# Subradiant decay rates of a finite atomic chain

## Model and statement

A tweezer chain of $N$ Yb atoms is modelled as two-level atoms fixed at $z_n=nd$, $n=1,\dots,N$, in free space, with transition dipoles along the chain. The transition has wavelength $\lambda_0$ and single-atom population decay rate $\Gamma_0$. Put $\hbar=1$, $L=N+1$ and $\varphi=2\pi d/\lambda_0$, and take $d<\lambda_0/2$, so that $\varphi<\pi$.

In the Born–Markov approximation, and in the frame rotating at the atomic frequency, the amplitudes of one shared excitation obey $i\dot c_n=\sum_m h_{n-m}c_m$ with

$$h_0=-\frac{i\Gamma_0}{2},\qquad h_n=-\frac{3\Gamma_0}{2}\,\frac{e^{ix}(1-ix)}{x^3},\quad x=\varphi|n|. \tag{1}$$

A mode with eigenvalue $E$ loses population at the rate $\Gamma=-2\,\mathrm{Im}\,E$. A Bloch wave $e^{iqz}$ is labelled by $k=qd$, modulo $2\pi$, and the light cone is $|k|<\varphi$.

**To be shown.** For fixed $\xi=1,2,\dots$ and $N\to\infty$, the modes at the zone boundary are standing waves with

$$\frac{\pi}{d}-q_\xi\simeq\frac{\pi\xi}{(N+1)d},\qquad \Gamma_\xi\simeq C\,\frac{\xi^2}{(N+1)^3}, \tag{2}$$

where $C>0$ depends on neither $N$ nor $\xi$. The sign $\simeq$ denotes equality at leading order in $1/N$.

### The band edge

The infinite chain has the dispersion $\omega(k)=\sum_n h_ne^{ikn}=J(k)-\tfrac i2\gamma(k)$. Its width is

$$\gamma(k)=\frac{3\pi\Gamma_0}{2\varphi}\left(1-\frac{k^2}{\varphi^2}\right) \tag{3}$$

inside the light cone and zero outside, because the Fourier coefficients of this function are $3\Gamma_0(\sin x-x\cos x)/x^3=-2\,\mathrm{Im}\,h_n$. The real part is

$$J(k)=-\frac{3\Gamma_0}{\varphi^3}\sum_{n\ge1}\frac{\cos kn\,(\cos n\varphi+n\varphi\sin n\varphi)}{n^3}.$$

The $\varphi$-derivative of the sum is $-\tfrac12\varphi\ln|2\cos\varphi-2\cos k|$. Integrating it back gives

$$J(k)=\frac{3\Gamma_0}{2\varphi^3}\left[\int_0^\varphi t\ln|2\cos t-2\cos k|\,dt-2\sum_{n\ge1}\frac{\cos kn}{n^3}\right]. \tag{4}$$

Both terms increase on $\varphi<k<\pi$. The first does so because $\cos t-\cos k$ grows. The second has the derivative $2\sum_n\sin kn/n^2$, which is concave and vanishes at $0$ and $\pi$, and is therefore positive. Two differentiations at $k=\pi$ give $J(\pi-p)=J(\pi)-ap^2+O(p^4)$ with

$$a=\frac{3\Gamma_0}{2\varphi^3}\left[\ln\left(2\cos\frac\varphi2\right)+\frac\varphi2\tan\frac\varphi2\right]. \tag{5}$$

The bracket starts from $\ln2$ and increases with $\varphi$, so $a>0$: the band edge is quadratic.

Now put $c_n=(-1)^nu_n$, $p=\pi-k$ and $E=\omega(\pi)-\Lambda$. The eigenproblem becomes

$$\sum_{m=1}^N t_{n-m}u_m=\Lambda u_n,\qquad \Gamma=2\,\mathrm{Im}\,\Lambda, \tag{6}$$

where the $t_n$ are the Fourier coefficients of

$$\varepsilon(p)=\omega(\pi)-\omega(\pi-p)\equiv(2-2\cos p)\,f(p). \tag{7}$$

Write $\int_p$ for $\int_{-\pi}^{\pi}dp/2\pi$ and $\gamma_p$ for $\gamma(\pi-p)=2\,\mathrm{Im}\,\varepsilon(p)$. The light cone is now $|p|>\pi-\varphi$. The function $f$ has three properties.

- **P1.** It is even and continuous, it is real and analytic near $p=0$, and $f(0)=a$.
- **P2.** It is positive outside the light cone, by the monotonicity of $J$, and $\mathrm{Im}\,f>0$ inside. Hence it has no zero, and its phase lies between $0$ and some $\vartheta_m<\pi$.
- **P3.** Its Fourier coefficients $f_m$ are $O(m^{-2})$, since the $h_m$ are and the division by $2-2\cos p$ is smooth away from $p=0$.

How far from the zone boundary does the band stay quadratic and free of loss? The plot shows the real and imaginary parts of $\varepsilon(p)$ for $\lambda_0=$ 1390 nm and an assumed spacing $d=$ 500 nm, together with the parabola $ap^2$, where $a/\Gamma_0=$ 0.291. The real part follows the parabola at small $p$, and the imaginary part is exactly zero until the light cone begins at $p=$ 0.881, so a band-edge mode of the finite chain can radiate only through its Fourier components beyond that point.

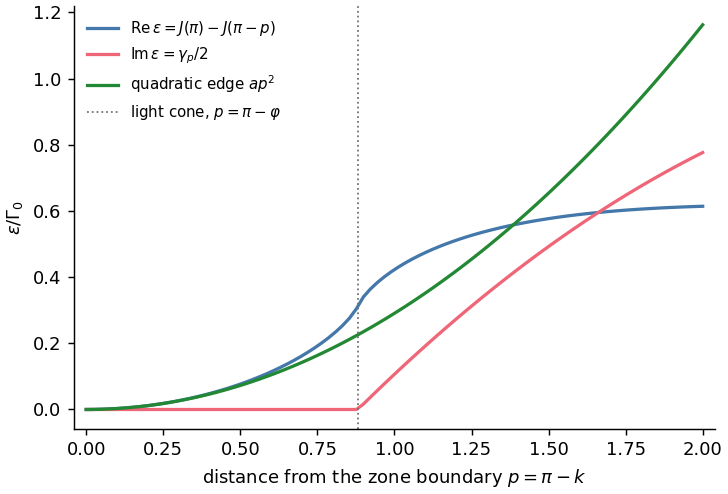

## Derivation A: the power radiated by the ends

### A1. The rate as an integral over the light cone

Normalise $\sum_n|u_n|^2=1$ and define $\tilde u(p)=\sum_nu_ne^{ipn}$. Multiplying (6) by $u_n^*$, summing and taking the imaginary part gives $\Gamma=\int_p\gamma_p|\tilde u|^2$.

Introduce the differences $v_j=u_{j+1}-u_j$ for $j=0,\dots,N$, with $u_0=u_{N+1}=0$. Then $\tilde v=(e^{-ip}-1)\tilde u$, and

$$\Gamma=\int_p2\,\mathrm{Im}f(p)\,|\tilde v(p)|^2. \tag{8}$$

By (7), $t_m=2f_m-f_{m-1}-f_{m+1}$, so (6) takes the form

$$w_{n-1}-w_n=\Lambda u_n,\qquad w_j=\sum_{m=0}^Nf_{j-m}v_m. \tag{9}$$

### A2. The interior

Seek a mode with a smooth envelope, $u_n\simeq L^{-1/2}X(n/L)$. Far from the ends, the convolution in (9) multiplies a slowly varying sequence by $\sum_mf_m=a$. Thus $w_j\simeq av_j$ and

$$-aX''=L^2\Lambda X.$$

It follows that $\Lambda$ is of order $L^{-2}$, while $v$ and $w$ are of order $L^{-3/2}$.

### A3. The end layer

According to (9), $w$ changes by at most order $L^{-5/2}$ per site. It is therefore constant, at leading order, over the sites $j\ll L$. There $v_j\simeq Ay_j$, where $A=L^{-3/2}X'(0)$ and

$$\sum_{m\ge0}f_{j-m}y_m=a,\qquad y_j\to1\quad(j\to\infty).$$

Put $y_j=1+\eta_j$ and let $F$ be the half-infinite matrix with entries $f_{j-m}$. Then

$$F\eta=\rho,\qquad \rho_j=\sum_{m>j}f_m. \tag{10}$$

The $\rho_j$ are Fourier coefficients of $(f-a)/(e^{ip}-1)$, so they are $O(j^{-2})$ by P1 and P3. By P2, the real part of $e^{-i\vartheta_m/2}f$ has a positive lower bound. The Lax–Milgram theorem then gives (10) a unique square-summable solution. This solution depends on neither $N$ nor $\xi$.

Summing the differences from $u_0=0$ gives $u_n\simeq A(n+\sum_{j<n}\eta_j)$. By the Cauchy–Schwarz inequality the sum is at most of order $\sqrt n$, so the envelope extrapolates to $X(0)=0$. The other end gives $X(1)=0$. Hence

$$X=\sqrt2\,\sin(\pi\xi n/L),\qquad A^2=\frac{2\pi^2\xi^2}{L^3}. \tag{11}$$

This is the standing wave of (2).

### A4. The amplitude inside the light cone

With both end layers included,

$$v_j\simeq V_j+A\eta_j+(-1)^\xi A\eta_{N-j},\qquad V_j=A\cos\frac{\pi\xi(j+\frac12)}{L}.$$

In the light cone $1-e^{ip}$ stays away from zero. Two summations by parts therefore give

$$\sum_{j=0}^NV_je^{ipj}=\frac{V_0-V_Ne^{ip(N+1)}}{1-e^{ip}}+O(A/L).$$

Since $V_0\simeq A$ and $V_N=(-1)^\xi V_0$,

$$\tilde v(p)\simeq A\left[Y(p)+(-1)^\xi e^{ipN}Y(-p)\right],\qquad Y(p)=\frac1{1-e^{ip}}+\sum_{j\ge0}\eta_je^{ipj}. \tag{12}$$

The radiating amplitude is thus the sum of two end terms, and the interior contributes one order higher in $1/L$.

Insert (12) in (8). The cross term carries the factor $e^{ipN}$ and vanishes as $N\to\infty$ by the Riemann–Lebesgue lemma. The two direct terms are equal because $f$ is even. Therefore

$$\boxed{\Gamma_\xi\simeq2A^2W=4\pi^2W\,\frac{\xi^2}{L^3}},\qquad W=\int_p2\,\mathrm{Im}f\,|Y|^2. \tag{13}$$

It remains to show that $W>0$. The function $(1-e^{ip})Y$ belongs to the Hardy class $H^2$. It is not identically zero, since that would require $\eta_j=-1$ for every $j$, which is not square-summable. Such a function cannot vanish on an arc, so $W>0$.

This proves (2) with $C=4\pi^2W$. One factor $1/L$ comes from the normalisation, and the factor $\xi^2/L^2$ comes from the squared slope of the sine at the ends.

## Derivation B: Wiener–Hopf reflection and a complex wave number

### B1. Factorisation

Consider the half-infinite chain $n\ge1$ at the eigenvalue $\Lambda=\varepsilon(\kappa)$, with $\kappa$ small and at first real. Remove the two zeros $p=\pm\kappa$ by writing

$$\varepsilon(p)-\Lambda=(2\cos\kappa-2\cos p)\,f_\kappa(p).$$

For small $\kappa$ the function $f_\kappa$ is uniformly close to $f$. By P2 it has no zero and does not wind about the origin. By P3 and the Wiener–Lévy theorem, its logarithm has an absolutely convergent series

$$\ln f_\kappa=g_0+2\sum_{j\ge1}g_j\cos jp.$$

With $z=e^{ip}$ this gives

$$f_\kappa=e^{g_0}G(z)\,G(1/z),\qquad G(z)=\exp\sum_{j\ge1}g_jz^j. \tag{14}$$

The reciprocal $1/G=\sum_{j\ge0}\beta_jz^j$ also has absolutely summable coefficients.

### B2. Solution on the half chain

Let $U(z)=\sum_{n\ge1}u_nz^n$. The eigenvalue equation holds on every site $n\ge1$ if $(\varepsilon-\Lambda)U$ contains no positive power of $z$. Take

$$U(z)=\frac{z}{(1-2z\cos\kappa+z^2)\,G(z)}. \tag{15}$$

Because $2\cos\kappa-2\cos p=-(1-2z\cos\kappa+z^2)/z$, the product is $-e^{g_0}G(1/z)$, which meets the condition. Expanding (15) gives

$$u_n=\sum_{j=0}^{n-1}\beta_j\frac{\sin(n-j)\kappa}{\sin\kappa}.$$

Far from the end the sum extends to infinity, and

$$u_n\to\frac1{2i\sin\kappa}\left[\frac{e^{in\kappa}}{G(e^{-i\kappa})}-\frac{e^{-in\kappa}}{G(e^{i\kappa})}\right]\propto\sin(n\kappa+\delta). \tag{16}$$

Here $e^{2i\delta}=G(e^{i\kappa})/G(e^{-i\kappa})$, that is, $\delta=\sum_jg_j\sin j\kappa$.

### B3. The phase shift

Glauert's integral reads

$$\frac1\pi\int_0^\pi\frac{\cos jp-\cos j\kappa}{\cos p-\cos\kappa}\,dp=\frac{\sin j\kappa}{\sin\kappa}.$$

Applied term by term, it sums the series for $\delta$:

$$\delta=\frac{\sin\kappa}{2\pi}\int_0^\pi\frac{\ln[f_\kappa(p)/f_\kappa(\kappa)]}{\cos p-\cos\kappa}\,dp.$$

By P1 this is an odd analytic function of $\kappa$ near zero. Hence $\delta=\kappa\ell+O(\kappa^3)$ with

$$\ell=-\frac1{2\pi}\int_0^\pi\frac{\ln[f(p)/a]}{1-\cos p}\,dp. \tag{17}$$

The wave extrapolates to zero at the complex position $n=-\ell$. The logarithm is real outside the light cone, so in terms of $k$

$$\mathrm{Im}\,\ell=-\frac1{2\pi}\int_0^\varphi\frac{\arg[\omega(\pi)-\omega(k)]}{1+\cos k}\,dk<0, \tag{18}$$

where the sign follows from P2.

Since $E\simeq\omega(\pi)-a\kappa^2$, the wave $e^{in\kappa}$ has the group velocity $-2a\kappa$ and is the incoming one. The reflection probability is therefore $|e^{-2i\delta}|^2\simeq1-4\kappa|\mathrm{Im}\,\ell|$. The loss per reflection vanishes linearly at the band edge.

### B4. Quantisation

In the finite chain, treat the two ends as independent reflectors. The left end requires the interior wave to be proportional to $\sin(n\kappa+\delta)$. The right end requires it to be proportional to $\sin[(L-n)\kappa+\delta]$. The two forms agree if

$$L\kappa+2\delta(\kappa)=\pi\xi.$$

Continuing $\delta$ and $\varepsilon$ analytically to complex $\kappa$ gives

$$\kappa_\xi=\frac{\pi\xi}{L+2\ell}+O(L^{-4}). \tag{19}$$

At leading order this is the wave number in (2). Its imaginary part is $\mathrm{Im}\,\kappa_\xi\simeq2\pi\xi|\mathrm{Im}\,\ell|/L^2$.

Near zero, $\varepsilon(\kappa)=a\kappa^2+O(\kappa^4)$ has real coefficients. Thus $\Gamma=2\,\mathrm{Im}\,\varepsilon(\kappa_\xi)\simeq4a\,\mathrm{Re}\,\kappa_\xi\,\mathrm{Im}\,\kappa_\xi$, or

$$\boxed{\Gamma_\xi\simeq8\pi^2a\,|\mathrm{Im}\,\ell|\,\frac{\xi^2}{L^3}}. \tag{20}$$

This proves (2) with

$$C=4\pi a\int_0^\varphi\frac{\arg[\omega(\pi)-\omega(k)]}{1+\cos k}\,dk. \tag{21}$$

Equation (20) is the product of the rate $2a\kappa/L$ at which the wave meets an end and the loss $4\kappa|\mathrm{Im}\,\ell|$ per reflection.

## The two coefficients agree

At $\kappa=0$, the sequence $G(1)u_n$ from (15) tends to $n+\ell$, and its differences solve the end-layer problem of A3. Hence $\sum_j\eta_j=\ell$.

Regularise the constant part of $y$ by setting $y=\theta+\eta$ with $\theta_j=e^{-\sigma j}$, and put $R=\sum_j\rho_j$. As $\sigma\to0$, the four terms of $y^\dagger Fy$ are

$$\theta^TF\theta=\frac a{1-e^{-2\sigma}}-R+o(1),\qquad \theta^TF\eta\to R,$$

$$\eta^\dagger F\theta\to a\ell^*-\eta^\dagger\rho,\qquad \eta^\dagger F\eta=\eta^\dagger\rho.$$

The imaginary part of their sum is $-a\,\mathrm{Im}\,\ell$. In Fourier space the same quantity is $\int_p\mathrm{Im}f\,|Y|^2=W/2$. Therefore

$$W=2a\,|\mathrm{Im}\,\ell|, \tag{22}$$

and (13) and (20) coincide.

## A band extremum of order $s$

Take a chain with translation-invariant couplings whose band obeys $\varepsilon(p)=ap^s+\dots$ with $s=2r$ even. Redefine $f=\varepsilon/(2-2\cos p)^r$ and suppose that it satisfies P1–P3.

**Route A.** Let $v$ be the $r$-th difference of $u$, with $u$ continued by zeros outside the chain. Equations (8) and (10) keep their form. With $x=n/L$ now the scaled position, the envelope obeys

$$(-1)^rX^{(s)}=\mu X,\qquad \Lambda\simeq a\mu/L^s.$$

Summing $v$ a total of $r$ times from outside the chain shows that $X,X',\dots,X^{(r-1)}$ vanish at both ends. Call the eigenvalues of this clamped problem $\mu_\xi$, and normalise $\int_0^1X^2dx=1$.

The end amplitude is now $A=L^{-r-1/2}X^{(r)}(0)$. Multiplying the envelope equation by $xX'$ and integrating by parts gives

$$\left(r-\tfrac12\right)\mu-\tfrac12X^{(r)}(1)^2=-\tfrac12\mu.$$

By reflection symmetry, $X^{(r)}(0)^2=X^{(r)}(1)^2=s\mu$. Then $\Gamma\simeq2A^2W$ becomes

$$\Gamma_\xi\simeq\frac{2s\mu_\xi W}{N^{s+1}}. \tag{23}$$

**Route B.** Write $\varepsilon-\Lambda=P\,f_\Lambda$, where $P$ is the monic polynomial of degree $r$ in $2-2\cos p$ that contains the $s$ small roots. Factorise $f_\Lambda$ as in (14). The half-chain solutions are $U=U_0/G$, where $U_0$ solves the finite-range problem with symbol $P$.

The slow waves in $U_0$ combine to vanish on the $r$ sites $0,-1,\dots,1-r$. To first order in $\kappa$ this clamps them at the midpoint $n=(1-r)/2$. Division by $G$ multiplies each wave $e^{in\kappa}$ by

$$\frac1{G(e^{-i\kappa})}=\frac{e^{i\kappa\ell}}{G(1)}\left[1+O(\kappa^2)\right],$$

which moves the clamp outward by $\ell$. The effective length is thus $N+r+2\ell$, and $\Lambda\simeq a\mu_\xi/(N+r+2\ell)^s$. Twice the imaginary part is

$$\Gamma_\xi\simeq\frac{4sa\mu_\xi|\mathrm{Im}\,\ell|}{N^{s+1}}. \tag{24}$$

By (22) this equals (23). For $s=2$, $\mu_\xi=\pi^2\xi^2$ and (20) is recovered.

## Several excitations at the quadratic edge

Let the number $M$ of excitations stay fixed as $N\to\infty$. A two-level atom cannot hold two of them. At the band edge, the amplitude $\chi_n$ for a pair at separation $n$ therefore obeys $\chi_0=0$ and $\sum_mt_{n-m}\chi_m=0$ for $n\ne0$. The even solution with unit slope is

$$\chi_n=2a\int_p\frac{1-\cos pn}{\varepsilon(p)},$$

because convolution with $t$ turns it into $-2a\delta_{n0}$. Using $\int_p(1-\cos pn)/(1-\cos p)=|n|$ and the Riemann–Lebesgue lemma, one finds $\chi_n\to|n|-b$ with

$$b=\int_p\frac{1-a/f}{1-\cos p},\qquad \mathrm{Im}\,b=a\int_p\frac{\gamma_p}{|\varepsilon|^2}>0. \tag{25}$$

On the scale $L$ the envelope thus vanishes at contact as well as at the ends. In the sector $n_1<\dots<n_M$, the free envelope equation with these conditions is solved by the Slater determinant

$$\psi\propto\det\left[\sin(\pi\xi_in_j/L)\right],$$

with distinct integers $\xi_i$. The other sectors follow from the symmetry of $\psi$ under exchange.

**Route B.** The zeros lie at $n_1=-\ell$, at $n_M=L+\ell$ and at $n_{j+1}-n_j=b$. The substitution $x_j=n_j+\ell-(j-1)b$ maps them to those of free fermions in a box of length $L+2\ell-(M-1)b$. Hence

$$\Lambda\simeq\frac{\pi^2a\sum_i\xi_i^2}{[L+2\ell-(M-1)b]^2},$$

$$\Gamma\simeq\frac{4\pi^2a}{L^3}\left[2|\mathrm{Im}\,\ell|+(M-1)\,\mathrm{Im}\,b\right]\sum_i\xi_i^2. \tag{26}$$

**Route A, for $M=2$.** For a normalised symmetric amplitude,

$$\Gamma=2\sum_m\int_p\gamma_p\Big|\sum_n\psi(n,m)e^{ipn}\Big|^2.$$

The ends contribute $\Gamma_{\xi_1}+\Gamma_{\xi_2}$, by (13) and the orthogonality of the two sines. Near contact, $\psi\simeq S_m\chi_{n-m}$, where $S_m$ is the Wronskian of the two normalised sines divided by $\sqrt2$. Summation gives $\sum_mS_m^2\simeq\pi^2(\xi_1^2+\xi_2^2)/2L^3$.

In the light cone the transform of $\chi$ is $-2a/\varepsilon$, and its cross terms with the ends oscillate and drop out. Contact therefore adds

$$8a^2\sum_mS_m^2\int_p\frac{\gamma_p}{|\varepsilon|^2}\simeq\frac{4\pi^2a\,\mathrm{Im}\,b}{L^3}\,(\xi_1^2+\xi_2^2),$$

in agreement with (26).

The rate is thus additive in the $\xi_i^2$ and scales as $N^{-3}$, with a coefficient that depends on $M$. It is the sum of the single-excitation rates plus a collision term of the same order.

## Numbers for the Yb chain

Take the line at $\lambda_0=$ 1390 nm and an assumed spacing $d=$ 500 nm, so that $\varphi=$ 2.26. The following values belong to the two-level model with this spacing.

| Quantity | Source | Value |
|---|---|---|
| $a/\Gamma_0$ | (5) | 0.291 |
| $\mathrm{Re}\,\ell$ | (17), with the integrand extrapolated below $p=$ 0.04 | −0.193 |
| $\mathrm{Im}\,\ell$ | (18) | −0.222 |
| $C/\Gamma_0$, route A | (13), with (10) solved on ten sites | 5.09 |
| $C/\Gamma_0$, route B | (21) | 5.09 |
| $\mathrm{Im}\,b$ | (25) | 0.313 |

Setting $\eta=0$ in (13), which describes a sine without end layers, gives the larger coefficient 5.82 in place of 5.09. The end layers therefore enter $C$ at leading order, while leaving the power of $N$ unchanged.

For $N=$ 50, equation (20) gives $\Gamma_1/\Gamma_0\simeq$ 3.84 × 10⁻⁵ and $\Gamma_2/\Gamma_0\simeq$ 1.53 × 10⁻⁴. For the pair state with $\xi_1=1$ and $\xi_2=2$, equation (26) gives $\Gamma/\Gamma_0\simeq$ 3.27 × 10⁻⁴, which is 1.71 times $\Gamma_1+\Gamma_2$.

## What each route assumes

**Both routes** use identical two-level atoms at fixed, equally spaced positions, with the Markovian couplings (1). They require $d<\lambda_0/2$, which puts the zone boundary outside the light cone. They use P1–P3, which were derived for dipoles along the chain and are premises for a band of order $s$. The limit is $N\to\infty$ at fixed $d$, $\xi$ and $M$, so that $\pi\xi/L\ll\pi-\varphi$.

**Route A** assumes that a mode separates into a smooth envelope and two end layers whose shape is independent of $N$, and it matches these parts at leading order. It uses the bound P2 on the phase of $f$, which suffices for (10) to have a unique square-summable solution. It obtains the rate from the radiated power of the eigenvector and uses real wave numbers throughout. The coefficient emerges as an integral over the solution of a linear system.

**Route B** assumes that the ends reflect independently: the tail of the sum over $\beta_j$, dropped in (16), is taken not to reach the other end. It needs $f$ to be free of zeros and of winding, with summable Fourier coefficients, so that (14) exists. It also needs analyticity near the band edge, in order to continue $\kappa$ to complex values. It obtains the rate from the imaginary part of the eigenvalue, and it gives the coefficient and the length correction $2\ell$ directly from the dispersion.

**For several excitations**, both routes further assume that contacts occur in pairs, away from the ends and from other contacts, and that each is described by the band-edge amplitude $\chi_n$.